# Thin-film resistivity slope: limits and scaling

To first order in $1/d$, the resistivity of a metal film of thickness $d$ exceeds the bulk value $\rho_0$ by $(1-p)G/d$. Here $p$ is the specularity of the faces, and the slope descriptor $G$ is a Fermi-surface quantity that does not contain the relaxation time.

## Premises and conventions

The results hold under the following premises.

- The film fills $0<z<d$, and a uniform field $\mathcal E$ along $x$ drives the current. Electrons have charge $-e$.
- The electrons form a degenerate gas and obey the linearised Boltzmann equation with the spin-degenerate bulk bands $\varepsilon(\mathbf k)$ and bounded velocities $\mathbf v=\nabla_{\mathbf k}\varepsilon/\hbar$.
- One relaxation time $\tau$ applies to all states and all thicknesses.
- The bands are symmetric under each of the mirrors $k_z\to-k_z$ and $k_x\to-k_x$.
- Each face reflects a fraction $p$ of the arriving electrons into the state mirrored in $k_z$ and re-emits the rest in equilibrium. We take $0\le p<1$ and write $q=1-p$.

Two averages over all sheets of the Fermi surface are used:

$$N\langle A\rangle=\frac{1}{4\pi^3\hbar}\oint A\,\frac{dS}{|\mathbf v|},\qquad \overline{A}=\frac{\langle v_x^2A\rangle}{\langle v_x^2\rangle}.$$

The normalisation $\langle1\rangle=1$ makes $N$ the density of states per volume at the Fermi level, both spins included. The bar weights each state by its share of the bulk conductivity $\sigma_0=1/\rho_0=e^2\tau N\langle v_x^2\rangle$.

## Solution at any thickness

Write the departure from the equilibrium distribution $f_0$ as $\delta f=e\mathcal E\tau v_x\,(\partial f_0/\partial\varepsilon)\,h(z)$. It is odd in $v_x$, so it produces neither a charge density nor a transverse current. The Boltzmann equation becomes

$$\tau v_z\,h'+h=1.$$

Let $\ell=\tau|v_z|$ and $u=d/\ell$. Mirror symmetry gives a state with $v_z<0$ the profile of its partner with $z$ replaced by $d-z$. For $v_z>0$ the boundary condition is then $h(0)=p\,h(d)$, and

$$h(z)=1-\frac{q\,e^{-z/\ell}}{1-p\,e^{-u}}.$$

This function lies between 0 and 1, and so does its average across the film:

$$H(u)=1-\frac{q}{u}+R(u),\qquad R(u)=\frac{q^2}{u\,(e^u-p)}.\tag{1}$$

Summing the current over the states gives the film conductivity $\sigma=1/\rho$:

$$\frac{\sigma}{\sigma_0}=\frac{\rho_0}{\rho}=\overline{H\!\left(\frac{d}{\tau|v_z|}\right)}.\tag{2}$$

## Dimensional analysis

In Eq. (2), $d$ and $\tau$ enter through their ratio. Multiplying both by the same factor therefore leaves $\rho/\rho_0$ unchanged. Since $\rho_0\propto1/\tau$, a term of $\rho$ proportional to $d^{-m}$ is proportional to $\tau^{m-1}$. The coefficient of $1/d$, whose unit is Ω m², is thus independent of $\tau$.

The distribution of $\ell$ supplies two lengths, its weighted mean and its maximum:

$$\Lambda=\tau\,\overline{|v_z|},\qquad \ell_{\max}=\tau\max|v_z|\ \ge\ \Lambda.$$

## Thick films

Averaging Eq. (1) term by term gives

$$\frac{\sigma}{\sigma_0}=1-\frac{d_c}{d}+\overline R,\qquad d_c=q\Lambda.$$

The function $R(u)$ is positive and decreasing, so $0\le\overline R\le R(d/\ell_{\max})$. For $d\gg\ell_{\max}$ the remainder is exponentially small, and the conductivity has no power of $1/d$ beyond the first. Inverting the geometric series yields

$$\rho=\rho_0+\frac{qG}{d}+\frac{q^2G^2}{\rho_0d^2}+O(d^{-3}),\tag{3}$$

$$\boxed{G=\rho_0\Lambda=\frac{\langle v_x^2|v_z|\rangle}{e^2N\langle v_x^2\rangle^2}}\tag{4}$$

The relaxation time cancels between $\rho_0$ and $\Lambda$. The second-order term of Eq. (3) is $d_c/d$ times the first-order term, and the first-order term equals $\rho_0$ at $d=d_c$.

### How the descriptor scales

Written with surface integrals, Eq. (4) is

$$G=\frac{4\pi^3\hbar}{e^2}\,\frac{\oint v_x^2|v_z|\,dS/|\mathbf v|}{\left(\oint v_x^2\,dS/|\mathbf v|\right)^2}.\tag{5}$$

Three consequences follow.

- Multiplying all velocities by one factor leaves $G$ unchanged, so at a fixed Fermi surface the overall bandwidth drops out.
- Dilating the Fermi surface by a factor $b$ at fixed velocities divides $G$ by $b^2$. The descriptor is $\hbar/e^2$ divided by an area in $\mathbf k$-space, times a shape factor.
- A cylinder along $z$ has $v_z=0$ and hence $G=0$.

For a sphere of radius $k_F$ and speed $v$, the averages are $\langle v_x^2\rangle=v^2/3$ and $\langle v_x^2|v_z|\rangle=v^3/8$. They give $\Lambda=\tfrac38v\tau$ and $G=9\pi^2\hbar/(8e^2k_F^2)$.

## Thin films

Expanding Eq. (1) at small $u$ gives

$$H=a_1u-a_2u^2+O(u^3),\qquad a_1=\frac{1+p}{2q},\quad a_2=\frac{1+4p+p^2}{6q^2}.$$

The ratio $a_2u/a_1$ lies between $u/(3q)$ and $u/q$, so the linear term dominates for $u\ll q$. States that move nearly parallel to the faces have large $u$ even in a thin film and must be counted separately.

Let $P(w)$ be the probability density of $w=|v_z|$ under the barred average, and suppose $P(w)=P(0)+O(w)$ with $P(0)>0$. States with $w<d/\tau$ contribute $O(d/\tau)$ to Eq. (2), because $H\le1$. For the others, the term $a_1d/(\tau w)$ integrates to a logarithm, and the rest of $H$ again contributes $O(d/\tau)$. As $d\to0$ at fixed $p$,

$$\sigma=e^2N\langle v_x^2\rangle\,P(0)\,a_1\,d\left[\ln\frac{\ell_{\max}}{d}+O(1)\right].\tag{6}$$

The thick limit thus measures the mean of $P$, and the thin limit measures its value at zero.

Define the apparent slope $G_{\rm app}=d(\rho-\rho_0)/q$. By Eq. (3), $G_{\rm app}/G=1+d_c/d+\dots$ approaches 1 from above in thick films. By Eq. (6), $G_{\rm app}$ tends to zero as $1/\ln(\ell_{\max}/d)$ in thin films. Being continuous, it has a maximum above $G$ and crosses $G$ at a smaller thickness.

## Limits of the specularity

Differentiating Eq. (1) gives

$$\frac{\partial H}{\partial p}=\frac{(1-e^{-u})^2}{u\,(1-p\,e^{-u})^2}>0,$$

so the resistivity falls as $p$ rises, at every thickness.

**Nearly diffuse faces.** For $p\to0$,

$$H=1-\frac{1-e^{-u}}{u}+p\,\frac{(1-e^{-u})^2}{u}+O(p^2).$$

**Nearly specular faces.** Since $e^u-p\ge u$, the remainder obeys $R\le q^2/u^2$, and therefore

$$\overline R\le\frac{d_c}{d}\,\frac{q\ell_{\max}}{d}.$$

Together with $d_c\le q\ell_{\max}$, this shows that $d\gg q\ell_{\max}$ suffices for the first-order law $\rho-\rho_0\simeq qG/d$. For $q\to0$ that range includes films thinner than $\ell_{\max}$.

If $q$ and $u$ tend to zero at a fixed ratio, Eq. (1) becomes $H=u/(u+q)$. Each state then relaxes at the rate $1/\tau+q|v_z|/d$, and its bulk and surface rates are equal at $d=q\ell$.

## Limits of the relaxation time

At fixed thickness, $\tau\to0$ is the thick limit. The excess resistivity $\rho-\rho_0$ tends to the constant $qG/d$, and by Eq. (3) its leading correction is linear in $\tau$. The limit $\tau\to\infty$ is the thin limit, where Eq. (6) makes $\rho$ fall as $1/\ln\tau$. Setting $d=q\ell_{\max}$ gives the crossover scale $\tau_\times=d/(q\max|v_z|)$.

## A model cubic intermetallic

We take the geometry of a NiAl (001) film with current along [100], so $z$ is [001] and $x$ is [100]. The bands and all parameters are assumed, and the results belong to the model and not to NiAl.

The model Fermi surface consists of three separate spheroidal pockets at the face centres of a simple cubic Brillouin zone. Each is parabolic, with mass $m_l$ along its own cube axis and $m_t$ across it, and holds a third of the electron density $n$. With $r=m_l/m_t$, the transverse radius $k_t$ follows from $n=\sqrt r\,k_t^3/\pi^2$. We define $v_t=\hbar k_t/m_t$, $\lambda=v_t\tau$ and $\kappa=d/\lambda$.

A pocket with mass $m_x$ along the current contributes $ne^2\tau/(3m_x)$ to $\sigma_0$, so

$$\sigma_0=\frac{ne^2\tau}{3m_t}\,\frac{2r+1}{r}.$$

| Pocket axis | $m_x$ | Share of $\sigma_0$ | Largest $v_z$ |
|---|---|---|---|
| [100] | $m_l$ | $1/(2r+1)$ | $v_t$ |
| [010] | $m_t$ | $r/(2r+1)$ | $v_t$ |
| [001] | $m_t$ | $r/(2r+1)$ | $v_t/\sqrt r$ |

Rescaling the axes maps each pocket onto a sphere. The ratio $\mu$ of $|v_z|$ to its largest value in the pocket then has the weighted density $\tfrac32(1-\mu^2)$, with mean $3/8$. Equation (2) becomes

$$\frac{\sigma}{\sigma_0}=\frac{(r+1)F(\kappa)+rF(\sqrt r\,\kappa)}{2r+1},\qquad F(\kappa)=\frac32\int_0^1(1-\mu^2)\,H(\kappa/\mu)\,d\mu.\tag{7}$$

### Thin limit of the model

Expand $R$ in powers of $p\,e^{-u}$ and use the exponential integrals $E_m(x)=\int_0^1\mu^{m-2}e^{-x/\mu}d\mu$:

$$F=1-\frac{3q}{8\kappa}+\frac{3q^2}{2\kappa}\sum_{j\ge1}p^{j-1}\left[E_3(j\kappa)-E_5(j\kappa)\right].$$

With Euler's constant $\gamma$, the small-argument series is

$$E_3(x)-E_5(x)=\tfrac14-\tfrac23x+\tfrac12x^2(1-\gamma-\ln x)+\tfrac13x^3+O(x^4\ln x).$$

The sums $q^2\sum_j j^mp^{j-1}$ equal $q$, $1$, $2a_1$ and $6a_2$ for $m=0,1,2,3$. The terms in $1/\kappa$ and $\kappa^0$ therefore cancel, leaving

$$F=\tfrac32a_1\kappa\left[\ln\frac1\kappa+C\right]+3a_2\kappa^2+O(\kappa^3\ln\kappa),\tag{8}$$

$$C=1-\gamma-\frac{q^3}{1+p}\sum_{j\ge1}j^2p^{j-1}\ln j.$$

### Density and mass anisotropy

Weighting the three pockets by their shares gives

$$\Lambda=\frac{3\lambda}{8}\,\frac{r+\sqrt r+1}{2r+1}.$$

Multiplying by $\rho_0$ and eliminating $k_t$ separates density from shape:

$$G=G_{\rm iso}\,g(r),\qquad G_{\rm iso}=\frac{3\hbar}{8e^2}\left(\frac{\pi}{n}\right)^{2/3},\qquad g(r)=\frac{3r^{5/6}(r+\sqrt r+1)}{(2r+1)^2}.$$

At fixed $r$, the descriptor scales as $n^{-2/3}$ and is independent of $m_t$. The logarithmic derivative of the shape factor is

$$\frac{d\ln g}{d\ln r}=\frac{(1-r)(2r+8\sqrt r+5)}{6(r+\sqrt r+1)(2r+1)}.$$

It has the sign of $1-r$, so $g(1)=1$ is the maximum: at fixed density, anisotropy of either sense lowers $G$. With $n$ low enough to keep the pockets separate, the three regimes are as follows.

| Regime | Leading behaviour |
|---|---|
| Flat pockets, $r\ll1$ | $g\simeq3r^{5/6}(1+\sqrt r)$ |
| Nearly spherical pockets | $g\simeq1-\tfrac{5}{36}(\ln r)^2$ |
| Long pockets, $r\gg1$ | $g\simeq\tfrac34r^{-1/6}(1+1/\sqrt r)$ |

## Numbers for the model

Assume $n$ = 10²² cm⁻³, $m_t$ = 0.5 electron masses, $r$ = 4, $\tau$ = 20 fs and $p$ = 0.3. These give $\rho_0$ = 11.8 µΩ cm, $\ell_{\max}=\lambda$ = 17.0 nm and $\Lambda$ = 4.95 nm. The shape factor is $g$ = 0.823, and the descriptor is $G$ = 5.86 × 10⁻¹⁶ Ω m².

The next table compares the full solution, Eq. (7), with the first-order law. Resistivities are in µΩ cm.

| $d$ (nm) | $\kappa$ | $\rho$, Eq. (7) | $\rho_0+qG/d$ | $G_{\rm app}/G$ |
|---|---|---|---|---|
| 100 | 5.89 | 12.25 | 12.24 | 1.04 |
| 50 | 2.94 | 12.71 | 12.65 | 1.07 |
| 20 | 1.18 | 14.11 | 13.88 | 1.11 |
| 10 | 0.589 | 16.37 | 15.93 | 1.11 |
| 5 | 0.294 | 20.45 | 20.03 | 1.05 |

In every row the first-order law lies below the full solution. The crossovers lie at these thicknesses:

- The scale that controls the first-order law is $q\ell_{\max}$ = 11.9 nm.
- The apparent slope peaks at $d$ = 15 nm, where $G_{\rm app}/G$ = 1.12. It falls back through $G$ at 3.3 nm.
- The first-order law doubles the bulk resistivity at $d_c$ = 3.47 nm, and the full solution does so at 3.49 nm.

The apparent slope $G_{\rm app}/G$ from Eq. (7) is plotted against thickness for $p=0$, 0.3 and 0.6, with $r$ = 4 and $\lambda$ = 17.0 nm held fixed. Each curve approaches the first-order value 1 from above in thick films, has a maximum, and falls below 1 in thin films. For $p$ = 0.3 the maximum of 1.12 lies at 15 nm, close to the scale $q\ell_{\max}$.

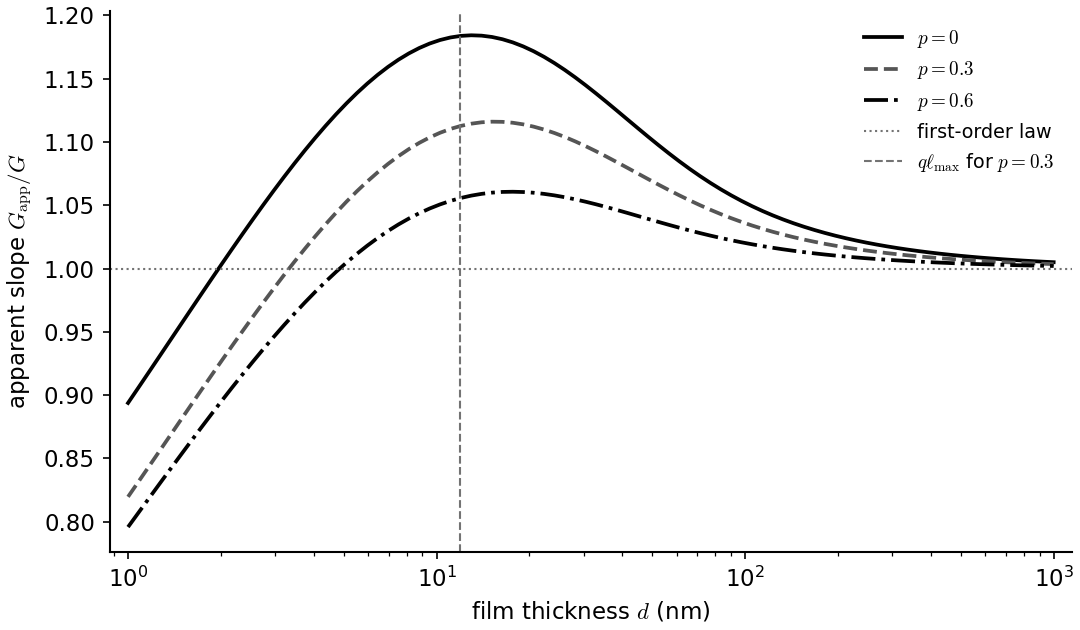

To reach the thin regime, hold $d$ at 10 nm and vary the assumed relaxation time. The crossover scale is $\tau_\times$ = 16.8 fs, the first-order excess is $qG/d$ = 4.10 µΩ cm, and the constant in Eq. (8) is $C$ = −0.348. The last column inserts Eq. (8) into Eq. (7) for the rows with $\sqrt r\,\kappa<q$. Resistivities are again in µΩ cm.

| $\tau$ (fs) | $\kappa$ | $\rho_0$ | $\rho-\rho_0$, Eq. (7) | $\rho-\rho_0$, thin limit |
|---|---|---|---|---|
| 2 | 5.89 | 118 | 4.25 | – |
| 20 | 0.589 | 11.8 | 4.54 | – |
| 200 | 0.0589 | 1.18 | 3.36 | 3.32 |
| 2000 | 0.00589 | 0.118 | 2.16 | 2.16 |

From the first row to the last, $\rho_0$ falls by a factor of 1000, while the excess resistivity falls by a factor of 2.0. The excess is 1.04 times $qG/d$ in the first row, where Eq. (3) applies, and 0.527 times $qG/d$ in the last, where the logarithm of Eq. (8) has brought the relaxation time back.